# How a grounded backplane screens substrate coupling

Dear colleague,

Your wafer's thickness sets the range of its substrate coupling; its resistivity sets the strength. Here is the derivation, with the limits in each parameter.

**Premises.** The silicon is a laterally infinite, uniform slab, $0<z<d$, with resistivity $\rho$ and permittivity $\varepsilon$ independent of frequency. A point contact at the origin injects total current $I$ (conduction plus displacement). No other current crosses the top face, and the back face is at $V=0$. Fields are quasi-static, $\mathbf E=-\nabla V$, and phasors vary as $e^{i\omega t}$. I write $Z(r)=V(r)/I$ for the transfer impedance to a surface point at distance $r$ that draws no current.

## Dimensional analysis

The six quantities $Z,\rho,\varepsilon,\omega,r,d$ involve three independent dimensions (resistance, length, time), which leaves three groups: $Zd/\rho$, $s=r/d$ and $\omega\rho\varepsilon$. The complex conductivity $(1+i\omega\rho\varepsilon)/\rho$ is uniform, so it drops out of Laplace's equation and enters through the injected current alone:

$$Z=\frac{\rho}{d}\,\frac{G(s)}{1+i\omega\rho\varepsilon}.$$

Frequency and resistivity therefore leave the spatial profile unchanged.

To find $G$, take $\omega=0$ and project $V$ on $\cos k_nz$ with $k_n=(n+\tfrac12)\pi/d$. These modes have zero slope at the top, vanish at the back and have squared norm $d/2$. With $\partial_zV=-\rho I\,\delta^2(\mathbf r)$ at $z=0$, the projection $V_n$ obeys

$$(\nabla_r^2-k_n^2)V_n=-\rho I\,\delta^2(\mathbf r),\qquad V_n=\frac{\rho I}{2\pi}K_0(k_nr).$$

Summing $(2/d)V_n$ at $z=0$ gives

$$G(s)=\frac1\pi\sum_{n=0}^{\infty}K_0\!\left[(n+\tfrac12)\pi s\right].$$

## Close contacts, or a thick wafer: $s\ll1$

Image sources at $z=2md$ with signs $(-1)^m$ satisfy the same boundary conditions, so

$$2\pi G=\frac1s+2\sum_{m=1}^{\infty}\frac{(-1)^m}{\sqrt{s^2+4m^2}}.$$

Expanding each root for $s<2$, and using $\sum(-1)^m/m=-\ln2$ and $\sum(-1)^m/m^3=-\tfrac34\zeta(3)$, with both sums from $m=1$, gives

$$2\pi G=\frac1s-\ln2+\frac{3\zeta(3)}{32}s^2+O(s^4).$$

The first term is the half-space result $Z=\rho/(2\pi r)$, independent of $d$. The backplane's leading correction, $-\rho\ln2/(2\pi d)$, is independent of $r$.

## Distant contacts, or a thin wafer: $s\gg1$

Put $x=\pi s/2$. From $K_0(x)=\int_0^\infty e^{-x\cosh t}dt$ it follows that $K_0[(2n+1)x]\le e^{-2nx}K_0(x)$. All modes above the first thus add at most a fraction $1/(e^{\pi s}-1)$ of the first. Substituting $w=\sinh(t/2)$,

$$K_0(x)=2e^{-x}\int_0^\infty\frac{e^{-2xw^2}}{\sqrt{1+w^2}}\,dw
=\sqrt{\frac{\pi}{2x}}\,e^{-x}\left(1-\frac1{8x}+\dots\right),$$

and hence

$$G=\frac{e^{-\pi s/2}}{\pi\sqrt s}\left(1-\frac1{4\pi s}+\dots\right).$$

The exponential decay length is $2d/\pi$. At leading order, halving $d$ at fixed $r$ multiplies $Z$ by $\sqrt2\,e^{-\pi r/(2d)}$, where $d$ is the original thickness.

## Frequency and resistivity

Let $y=\omega\rho\varepsilon$.

- **Small $y$:** $|Z|=(\rho G/d)(1-y^2/2+\dots)$, proportional to $\rho$ at leading order.
- **Large $y$:** $|Z|=\dfrac{G}{\omega\varepsilon d}\left(1-\dfrac1{2y^2}+\dots\right)$, independent of $\rho$ at leading order.

The crossover $y=1$ lies at $f_r=1/(2\pi\rho\varepsilon)$ or, at fixed frequency, at $\rho_*=1/(\omega\varepsilon)$.

## Your wafer

Take $d=$ 300 µm, $\rho=$ 1000 Ω cm and an operating frequency of 10 MHz at 300 K. The compiled static dielectric constant is 11.7 (Ioffe Institute).

**Spatial crossover.** I define it by $Z$ falling to half the half-space value, $2\pi sG=\tfrac12$. The root between $s=\tfrac12$ and $s=1$ is $s=$ 0.793, or $r=$ 238 µm. At a fixed spacing of 1200 µm, the same crossover lies at a thickness of 1510 µm.

**Frequency crossover.** $f_r=$ 154 MHz, and $\rho_*$ is 15.4 times your resistivity. At your frequency $|Z|$ is 0.211 % below its zero-frequency value, and $V$ lags $I$ by 3.72°.

The decay length is 191 µm. At zero frequency:

| $r$ (µm) | $Z$, mode sum (Ω) | $Z$, half-space (Ω) |
|---|---|---|
| 30 | 4.94 × 10⁴ | 5.31 × 10⁴ |
| 300 | 2130 | 5310 |
| 1200 | 9.73 | 1330 |

At $r=d$ the two expansions bracket the mode sum: the near form, through $s^2$, is 4.69 % high, and the far form, with its first correction, is 4.51 % low.

At 1200 µm the backplane reduces the coupling by a factor of 136. Halving the wafer thickness there would multiply the remaining $Z$ by 0.00264 at leading order. At 30 µm the backplane removes 6.92 % of the half-space coupling.

The mode sum is compared with the half-space result and the leading-order form for distant contacts, all at zero frequency, with $d=$ 300 µm and $\rho=$ 1000 Ω cm held fixed. With increasing $r$ it drops away from the half-space line, reaches half that value at the vertical mark, $r=$ 238 µm, and then follows the distant-contact curve.

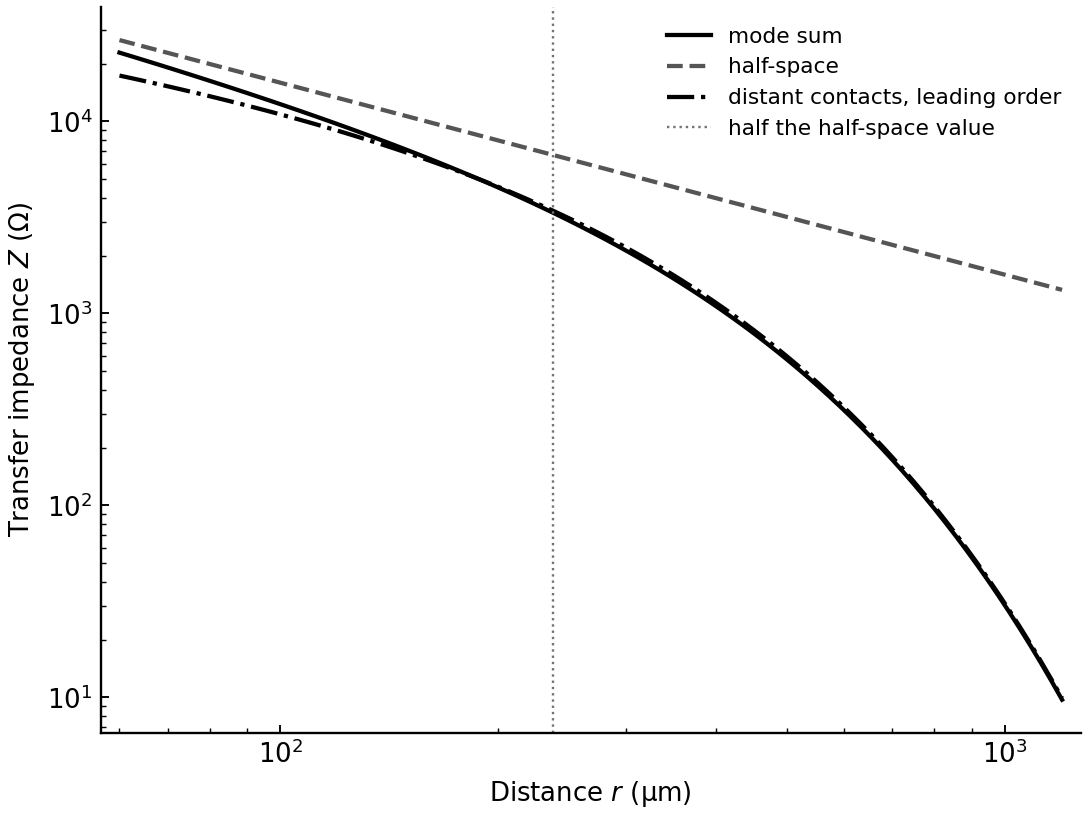

